# Afterpulse chains in a single-photon avalanche diode: mean count and noise

A single-photon avalanche diode (SPAD) turns each avalanche into one count. A primary avalanche is started by a photon or by a dark carrier. An afterpulse is started by a carrier that an earlier avalanche left in a trap. The model rests on four premises.

- Primaries form a Poisson process of constant rate $\lambda$.
- Each avalanche, primary or afterpulse, causes one afterpulse with probability $p$ and none with probability $1-p$, where $0<p<1$.
- These outcomes, and the delays between an avalanche and its afterpulse, are independent of each other and of the primaries.
- The rate is low: the mean number of primaries within one dead time plus one afterpulse delay tends to zero. Avalanches of different chains then do not block or alter each other, and every avalanche is counted.

A low rate does not imply a small count, since the counting time $T$ can be long. The symbol $C$ denotes the number of counts in $T$, and $F=\mathrm{Var}(C)/\mathrm{E}[C]$ is its variance-to-mean ratio. A Poisson count has $F=1$.

Cover each solution until you have written down your own prediction.

## Problem 1. How long is a chain?

A primary together with all its descendants is a chain. Let $N$ be the number of avalanches in it, the primary included. Find the distribution of $N$ and its mean.

**Predict first.** Is the mean $1+p$, or larger?

### Solution

A chain of length $n$ needs $n-1$ successes, each of probability $p$, and then one failure:

$$P(N=n)=(1-p)\,p^{\,n-1},\qquad n=1,2,3,\dots$$

The geometric series makes these probabilities add up to 1. The factor $p^{n-1}$ falls geometrically, so the sums for the mean and the mean square converge.

For the mean, look at the first step of the chain. The primary gives one count. With probability $p$ it also starts an afterpulse, and that afterpulse heads a chain with the same distribution as the original one. Hence

$$\mathrm{E}[N]=1+p\,\mathrm{E}[N]\quad\Rightarrow\quad \mathrm{E}[N]=\frac{1}{1-p}.$$

The expansion $1+p+p^2+\dots$ shows the generations one by one: the primary, its afterpulse, the afterpulse of that afterpulse, and so on. The mean is therefore larger than $1+p$, because afterpulses have descendants too.

## Problem 2. How much does the length fluctuate?

Find $\mathrm{E}[N^2]$ and $\mathrm{Var}(N)$.

**Predict the next step.** The first-step argument gave the mean in one line. What must be squared to reuse it?

### Solution

Write the chain length as $N=1+BN'$. Here $B$ is 1 with probability $p$ and 0 otherwise, and $N'$ is an independent copy of $N$. Since $B^2=B$,

$$N^2=1+2BN'+BN'^2.$$

Taking the mean gives

$$\mathrm{E}[N^2]=1+\frac{2p}{1-p}+p\,\mathrm{E}[N^2].$$

The first two terms combine to $(1+p)/(1-p)$. Solving for the mean square yields

$$\mathrm{E}[N^2]=\frac{1+p}{(1-p)^2}.$$

Subtracting the squared mean leaves

$$\mathrm{Var}(N)=\frac{1+p}{(1-p)^2}-\frac{1}{(1-p)^2}=\frac{p}{(1-p)^2}.$$

As $p\to0$ the variance vanishes, and each chain reduces to its primary.

## Problem 3. From one chain to the whole count

Let $K$ be the number of primaries in $T$, with mean $\mu=\lambda T$. Assume for now that each of these $K$ chains falls wholly inside the counting window and that no other chain contributes. Find the mean, the variance and $F$.

**Predict first.** Two candidates for $F$ are $\mathrm{Var}(N)/\mathrm{E}[N]$ and $\mathrm{E}[N^2]/\mathrm{E}[N]$. Test them at $p=0$, where the count must be Poissonian. Which one survives?

### Solution

The count is a sum of $K$ independent chain lengths, $C=N_1+\dots+N_K$. At fixed $K$ its mean is $K\,\mathrm{E}[N]$ and its variance is $K\,\mathrm{Var}(N)$. Averaging over $K$ gives

$$\mathrm{E}[C]=\mu\,\mathrm{E}[N]=\frac{\mu}{1-p}.$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\mathrm{Var}(C)=\mathrm{E}[K]\,\mathrm{Var}(N)+\mathrm{Var}(K)\,\mathrm{E}[N]^2.$$

For Poisson primaries $\mathrm{E}[K]=\mathrm{Var}(K)=\mu$, so the two terms merge:

$$\mathrm{Var}(C)=\mu\,\mathrm{E}[N^2]=\mu\,\frac{1+p}{(1-p)^2}.$$

Dividing by the mean,

$$F=\frac{\mathrm{E}[N^2]}{\mathrm{E}[N]}=\frac{1+p}{1-p}.$$

The second candidate survives. The first would give zero at $p=0$, because it leaves out the fluctuation in the number of primaries.

Afterpulsing multiplies the mean by $1/(1-p)$, a relative excess of $p/(1-p)$. The ratio $F$ exceeds 1 by $2p/(1-p)$, which is twice that excess.

## Problem 4. What do the later generations add?

Suppose that primaries can cause an afterpulse but afterpulses cannot. Find the new ratio $F_1$ and compare it with $F$.

**Predict first.** At which power of $p$ do the two ratios begin to differ?

### Solution

The chain length is now 1 with probability $1-p$ and 2 with probability $p$. Therefore

$$\mathrm{E}[N]=1+p,\qquad \mathrm{E}[N^2]=(1-p)+4p=1+3p.$$

The step from chains to counts in Problem 3 used independence and Poisson primaries, and both still hold. It gives

$$F_1=\frac{1+3p}{1+p}.$$

The difference is

$$F-F_1=\frac{(1+p)^2-(1+3p)(1-p)}{(1-p)(1+p)}=\frac{4p^2}{1-p^2}.$$

The terms linear in $p$ cancel. Both models start as $1+2p$, and the later generations enter at order $p^2$.

## Problem 5. How long is a long counting time?

Problem 3 kept every chain whole. A real window can cut a chain at either edge. Let the source have been running long before the window opens, so that the process is stationary. Take exponentially distributed delays with mean $\tau$ and set the dead time to zero. Find $F(T)$.

**Predict the two ends.** What should $F(T)$ become for $T\to0$, and what for $T\to\infty$?

### Solution

**Step 1: reduce the variance to pairs.** Let a chain that starts at time $s$ place $n(s)$ counts in the window. The chains are independent and start as a Poisson process, and their lengths have a finite mean square. Campbell's theorem then gives

$$\mathrm{Var}(C)=\lambda\int_{-\infty}^{T}\mathrm{E}[n(s)^2]\,ds.$$

A set of $n$ counts contains $n(n-1)/2$ pairs, so $n^2$ equals $n$ plus twice the number of pairs. The $n$ term integrates to $\mathrm{E}[C]$. Thus $\mathrm{Var}(C)=\mathrm{E}[C]+2P$, where $P$ is the mean number of pairs in the window whose members share a chain.

**Pause.** Given one avalanche, what is the density of its descendants at a time $u$ later?

**Step 2: find the density of descendants.** The $k$th descendant exists with probability $p^k$ and arrives after the sum of $k$ exponential delays. Summing over generations,

$$h(u)=\sum_{k=1}^{\infty}p^k\,\frac{u^{k-1}e^{-u/\tau}}{\tau^k\,(k-1)!}=\frac{p}{\tau}\,e^{-(1-p)u/\tau}.$$

The decay is slower than that of a single delay by the factor $1-p$ in the exponent, because later generations refill the tail.

**Step 3: count the pairs.** Avalanches occur at the total rate $r=\lambda/(1-p)$. An earlier partner at time $t$ can have its later partner at any $u$ between 0 and $T-t$. Exchanging the order of integration,

$$P=r\int_0^T (T-u)\,h(u)\,du.$$

With $\mathrm{E}[C]=rT$ and $x=(1-p)T/\tau$, the integral gives

$$F(T)=1+\frac{2p}{1-p}\left[1-\frac{1-e^{-x}}{x}\right].$$

**Step 4: check the ends.** For $x\to0$ the bracket tends to $x/2$, so $F(T)-1$ tends to zero as $pT/\tau$. A very short window separates the members of a chain, and the count looks Poissonian. For $x\to\infty$ the bracket tends to 1 and $F$ returns to $(1+p)/(1-p)$. A long counting time therefore means $(1-p)T\gg\tau$.

The long-time limit does not depend on the exponential law. For any normalised delay density, generation $k$ contributes $p^k$ to the integral of $h$ over all $u$. That integral is $p/(1-p)$, and $F\to1+2p/(1-p)$ as before.

## Problem 6. Can the noise be corrected away?

Suppose that $p$ is known. Estimate the number of primaries by $\hat\mu=(1-p)C$ at long counting times. Find the mean and variance of this estimate. Then invert $F$ to obtain $p$ from the count statistics.

**Predict first.** The correction restores the mean. Does it restore the Poisson variance $\mu$ as well?

### Solution

The mean is $(1-p)\,\mu/(1-p)=\mu$, so the estimate is unbiased. A constant factor enters the variance squared:

$$\mathrm{Var}(\hat\mu)=(1-p)^2\,\mu\,\frac{1+p}{(1-p)^2}=\mu(1+p).$$

The Poisson variance is not restored. The scaling removes the average excess, but the random lengths of the chains leave the additional variance $\mu p$.

To find $p$, multiply out $F(1-p)=1+p$ and collect terms:

$$p=\frac{F-1}{F+1}.$$

Under the stated premises, the long-time ratio fixes the afterpulse probability without any timing of individual pulses.

## Problem 7. A CMOS silicon SPAD

A CMOS silicon SPAD has $p=$ 0.01. Model its dark counts with an assumed primary rate of 500 per second and an assumed mean afterpulse delay of 100 ns, with exponential delays and zero dead time. The counting time is 2 s. Find the mean count, its standard deviation and the ratio $F$, and check the two limits that the result needs.

**Predict first.** By roughly what percentage will the mean rise, and by what percentage will the variance-to-mean ratio exceed 1?

### Solution

**Check the rate.** The mean number of primaries in one mean delay is $\lambda\tau=$ 5.00 × 10⁻⁵. This is below one thousandth, and the low-rate formulas are applied.

**Check the counting time.** The formula of Problem 5 gives the following values.

| Counting time | $F(T)-1$ |
|---|---|
| 10 ns | 9.68 × 10⁻⁴ |
| 100 ns | 0.00738 |
| 1000 ns | 0.0182 |
| 2 s | 0.0202 |

At the chosen counting time, $F(T)-1$ agrees with its long-time limit to better than one part in a million.

The plot below shows $F(T)-1$ against the counting time, with $p=$ 0.01 and $\tau=$ 100 ns held fixed, together with its two limits. The full result first follows the line $pT/\tau$, then bends over and approaches the constant $2p/(1-p)$ from below. The two limits cross at $T=2\tau/(1-p)=$ 202 ns, which marks the passage from cut chains to whole ones.

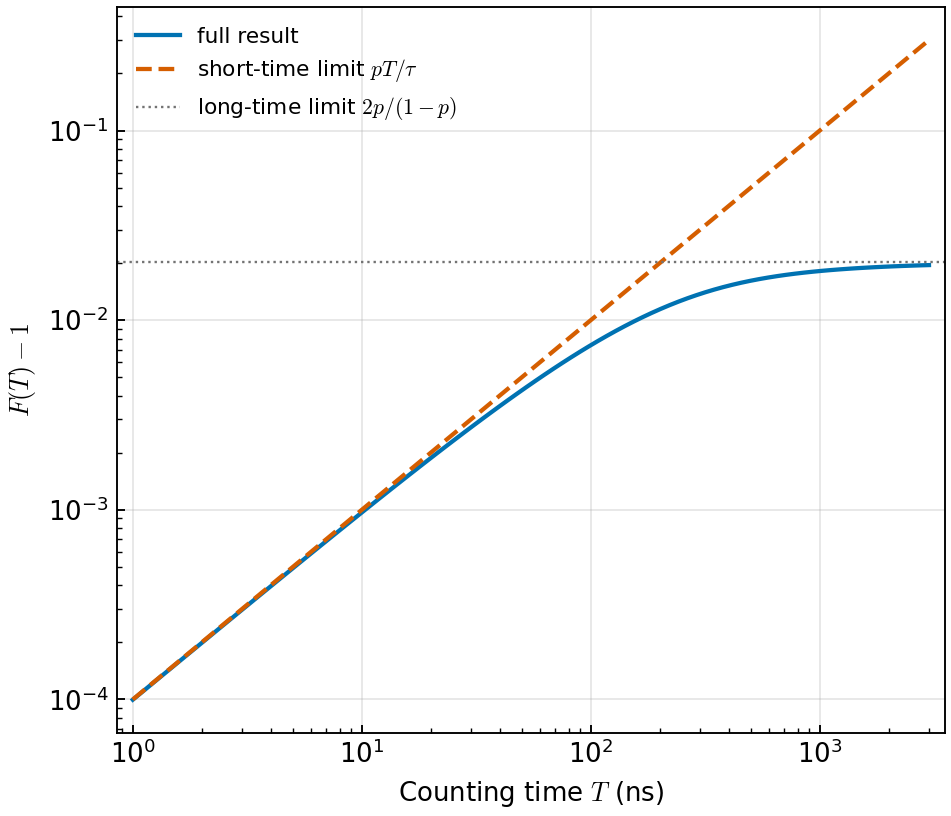

**Compute the mean.** The expected number of primaries is $\mu=$ 1000. The factor $1/(1-p)$ is 1.0101, so the mean count is 1010.1. The excess is 1.01 %.

**Compute the noise.** The long-time ratio is

$F=(1+p)/(1-p)=$ 1.0202,

which exceeds the Poisson value by 2.02 %. The variance is 1030.5 and the standard deviation is 32.10 counts. A Poisson count with the same mean would have a standard deviation of 31.78 counts.

**Correct the count.** Multiplication by $1-p$ recovers the mean number of primaries. The standard deviation of this estimate is 31.78, compared with 31.62 if the primaries could be counted directly.

**Weigh the generations.** Stopping each chain after the first afterpulse would lower $F$ by $4p^2/(1-p^2)=$ 4.00 × 10⁻⁴. The excess $F-1$ is more than ten times as large, so at this $p$ it comes mainly from primaries and their direct afterpulses.

For this SPAD model, afterpulsing raises the mean count by the factor $1/(1-p)$ and sets the long-time variance-to-mean ratio to $(1+p)/(1-p)$. The assumed rate and delay enter the checks, and the rate also enters the absolute counts, while both of these factors follow from $p$.